Dear colleague,

The thermal conductance of a dry joint between a silicon die and a copper block can be found from its elastic stiffness. The stiffness that belongs in the formula is the one ultrasound measures at constant static load. The slope of the first loading curve gives a wrong conductance when the contact spots form by plastic flow. I work this out below for a model joint, starting with the wrong attempt.

## Conventions and data

The approach $z$ of the two bodies is positive when they move together, and forces and pressures are positive in compression. $F$ is the total force and $\bar p$ the force per nominal area. $G$ is the conductance in watts per kelvin and $h$ the conductance per nominal area. The combined constants are

$$\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2},\qquad k_s=\frac{2k_1k_2}{k_1+k_2}.$$

Each body is modelled as an isotropic solid whose moduli are the Voigt averages of the cubic constants, $B=(C_{11}+2C_{12})/3$ and $\mu=(C_{11}-C_{12}+3C_{44})/5$. Then

$$\frac{E}{1-\nu^2}=\frac{4\mu(\mu+3B)}{4\mu+3B}.$$

With compiled elastic constants (silicon: Oses 2018; copper: Blaschke) this gives 174 GPa for silicon and 162 GPa for copper, hence $E^*$ = 83.9 GPa. The conductivity of silicon is 130 W/(m K) (compiled value, Ioffe Institute). For the copper side I use an assumed 400 W/(m K), so the conductances below are those of the model. They give $k_s$ = 196 W/(m K).

The readings of the exercise are these:

- During first loading, $\bar p$ rises from $p_a$ = 5 MPa to $p_b$ = 10 MPa while the approach grows by $\Delta z$ = 350 nm. Bulk compression has been subtracted.
- At $p_b$, ultrasound gives a stiffness per nominal area of $\kappa$ = 5 × 10¹³ N/m³.

## A wrong attempt

**This attempt is wrong; its answer must not be used.**

Let the loading curve be exponential between the two readings. Its slope at $p_b$ is then

$$\sigma_L=\frac{d\bar p}{dz}\bigg|_{\text{loading}}=\frac{p_b\ln(p_b/p_a)}{\Delta z},$$

which is 1.98 × 10¹³ N/m³. Put this slope into the stiffness-conductance identity:

$$h_{\text{wrong}}=\frac{k_s}{E^*}\,\sigma_L .\tag{W}$$

The result is 4.63 W/(cm² K). **Wrong answer.**

## The symptom

Stop the loading at $p_b$. At that instant the joint has one set of contact spots, hence one steady temperature field and one conductance. It has two stiffnesses, however: $\sigma_L$ for further plastic loading and $\kappa$ for a small elastic oscillation. Formula (W) would assign two conductances to the same spots.

The force per nominal area $\bar p$ is plotted against the growth of the approach since $p_a$, for the exponential loading curve with $p_a$ = 5 MPa, $p_b$ = 10 MPa and $\Delta z$ = 350 nm, and for a straight line through its end point with the ultrasonic stiffness $\kappa$ = 5 × 10¹³ N/m³. The two meet at $p_b$, where the elastic line is steeper by a factor of 2.52. The straight line shows the slope for a small oscillation about $p_b$; it is not a prediction of the full unloading curve.

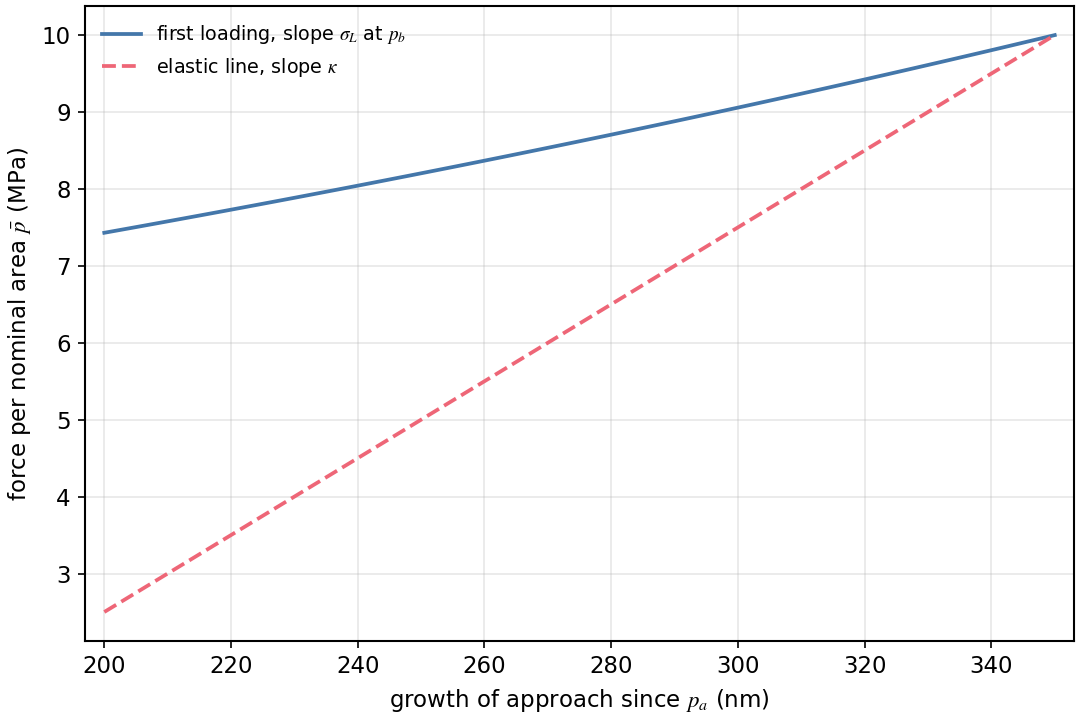

A single spot shows which of the two is at fault. Let a spherical summit of radius $R$ be flattened at constant mean pressure $H$, with spot radius $a$ given by $a^2=2Rz$. Then

$$F=\pi a^2H=2\pi RHz,\qquad \frac{dF}{dz}=2\pi RH,$$

and (W), applied to this spot, claims

$$G_{\text{wrong}}=\frac{2\pi RH\,k_s}{E^*}.$$

This value does not change when the spot grows, and it contains $H$ and $E^*$. The heat problem for a given circular spot contains $k_1$, $k_2$ and $a$, and neither $H$ nor $E^*$. Its conductance must therefore be a conductivity times $a$. The claimed value fails this requirement.

## The faulty line

The faulty line is (W). The modulus $E^*$ relates a pressure increment to the elastic part of the approach, whereas $\sigma_L$ is formed with the whole approach, including the permanent part.

To separate the parts, add a small pressure $d\bar p$ on the plastic curve and then remove it elastically. The approach first grows by $d\bar p/\sigma_L$ and then recovers by $d\bar p/\kappa$. What remains is

$$dz_{\text{perm}}=d\bar p\left(\frac1{\sigma_L}-\frac1\kappa\right).$$

The permanent share of this small approach is thus $1-\sigma_L/\kappa$, which at $p_b$ is 60 percent here.

## The mended derivation

**Premises.** The bodies act as linear elastic, isotropic half-spaces with small surface slopes, and the contact is frictionless. Heat flows by steady diffusion and crosses the interface through the spots alone, with no temperature jump inside a spot. The temperature difference leaves the spots unchanged. The stiffness is taken in the limit of vanishing amplitude, with the contact set $A$ held fixed and no plastic flow during the increment. The set $A$ may consist of any number of spots of any shape, and earlier plastic flow may have produced it.

**Elastic increment.** A normal point force $P$ displaces the surface of body $i$ inward by $(1-\nu_i^2)P/(\pi E_i r)$ at distance $r$ (Boussinesq). Adding both bodies gives $P/(\pi E^*r)$. Points in contact stay together, so the pressure increment $p'$ obeys

$$\frac1{\pi E^*}\int_A\frac{p'(\mathbf s')}{|\mathbf s-\mathbf s'|}\,dS'=dz,\qquad \mathbf s\in A. \tag{1}$$

**Heat flow.** A point source $Q$ on an otherwise insulated surface raises the temperature by $Q/(2\pi k_i r)$. Let the flux $q$ pass from body 1 to body 2, and let $\Delta T$ be the difference of their far temperatures. Body 1 is cooled near the spots and body 2 is warmed. Equality of the two surface temperatures on $A$ gives

$$\frac1{2\pi}\left(\frac1{k_1}+\frac1{k_2}\right)\int_A\frac{q(\mathbf s')}{|\mathbf s-\mathbf s'|}\,dS'=\Delta T .$$

Since $1/k_1+1/k_2=2/k_s$, this is

$$\frac1{\pi k_s}\int_A\frac{q(\mathbf s')}{|\mathbf s-\mathbf s'|}\,dS'=\Delta T,\qquad \mathbf s\in A. \tag{2}$$

**Comparison.** Let $\varphi$ solve $\int_A\varphi(\mathbf s')/|\mathbf s-\mathbf s'|\,dS'=1$ on $A$. The kernel is positive definite, so $\varphi$ is unique. Equations (1) and (2) give

$$p'=\pi E^*\varphi\,dz,\qquad q=\pi k_s\varphi\,\Delta T .$$

Integrate both over $A$ and write $C=\int_A\varphi\,dS$. The elastic stiffness is $dF/dz=\pi E^*C$ and the conductance is $G=\pi k_sC$. Therefore

$$\boxed{G=\frac{k_s}{E^*}\left(\frac{dF}{dz}\right)_{\text{elastic}}}\tag{3}$$

The shapes, sizes and interactions of the spots enter through $C$, which cancels in the ratio.

## From a finite set of spots to an extended joint

Ultrasound supplies a stiffness per area, so (3) has to be carried over to an extended joint. Represent the joint by a periodically repeated cell that is partly open. Uniform pressure and uniform flux belong to the bulk fields. The approach and the temperature difference are measured between the bulk fields extrapolated to the interface.

In both integral equations, $1/r$ is then replaced by the same periodic kernel: it keeps the Fourier components $2\pi/|\mathbf q|$ with $\mathbf q\ne0$ and drops the mean. The comparison goes through as before. Division by the cell area gives

$$h=\frac{k_s}{E^*}\,\kappa. \tag{4}$$

For the ultrasonic reading I take the wavelength to be long compared with the cell, and the inertia of the contact layer to be zero.

## Two checks

**One circular spot.** For radius $a$, try

$$\varphi(\rho)=\frac1{\pi^2\sqrt{a^2-\rho^2}} .$$

Take any point of the disc and draw all chords through it. On a chord of half-length $L$, with $t$ measured from its midpoint, $a^2-\rho^2=L^2-t^2$. The area element divided by the distance leaves $dt$ times the angle element. Each chord contributes

$$\int_{-L}^{L}\frac{dt}{\sqrt{L^2-t^2}}=\pi,$$

and the chord directions cover an angle $\pi$. The total $\pi^2$ cancels the prefactor, so $\varphi$ is the solution. Its integral is $C=2a/\pi$, whence

$$\frac{dF}{dz}=2E^*a,\qquad G=2k_sa .$$

This $G$ is proportional to $a$ and free of $E^*$, as the symptom demanded.

**Two interacting spots.** Let discs of radii $a$ and $b$ be a distance $d$ apart, and let each act on the other as a point load. The approach at each disc is its own load divided by $2E^*$ times its radius, plus the other load divided by $\pi E^*d$. Equal approach at both discs gives

$$\frac{dF}{dz}=2E^*\,\frac{a+b-\dfrac{4ab}{\pi d}}{1-\dfrac{4ab}{\pi^2d^2}} .$$

The heat problem gives the same expression with $k_s$ in place of $E^*$. The interaction changes the stiffness and the conductance by the same factor.

## When a loading curve may be used

Suppose the whole loading is elastic and the surfaces are smooth and free of adhesion. The pressure then vanishes at the edge of every spot. With $g(\mathbf s)$ the initial gap, the total pressure obeys

$$\frac1{\pi E^*}\int_{A(z)}\frac{p(\mathbf s')}{|\mathbf s-\mathbf s'|}\,dS'=z-g(\mathbf s).$$

Differentiate with respect to $z$, with the edge moving at a finite rate. The term from the moving edge carries the edge pressure and is zero. Thus $\partial p/\partial z$ obeys (1) per unit approach, and the slope of this elastic curve may be used in (3).

Hertz's law for a sphere confirms it. From $F=\tfrac43E^*R^{1/2}z^{3/2}$ and $a^2=Rz$ follows $dF/dz=2E^*a$, the stiffness of the fixed disc. In the plastic case the permanent approach breaks this argument.

## Size of the error

Equation (4) with the ultrasonic stiffness gives $h$ = 11.7 W/(cm² K). For a heat flux of 100 W/cm² through the joint, the two calculations compare as follows:

| | stiffness used (N/m³) | $h$ (W/(cm² K)) | temperature drop (K) |
|---|---:|---:|---:|
| plastic loading slope, wrong | 1.98 × 10¹³ | 4.63 | 21.6 |
| ultrasonic stiffness, mended | 5 × 10¹³ | 11.7 | 8.55 |

The ratio of the conductances is

$$\frac{h_{\text{wrong}}}{h}=\frac{\sigma_L}{\kappa},$$

the elastic share of a small increment of approach at $p_b$. The factor $k_s/E^*$ has cancelled, so this ratio depends neither on the assumed conductivity nor on the averaged moduli. In this joint the slip makes the conductance too small by a factor of 2.52 and overstates the temperature drop by the same factor.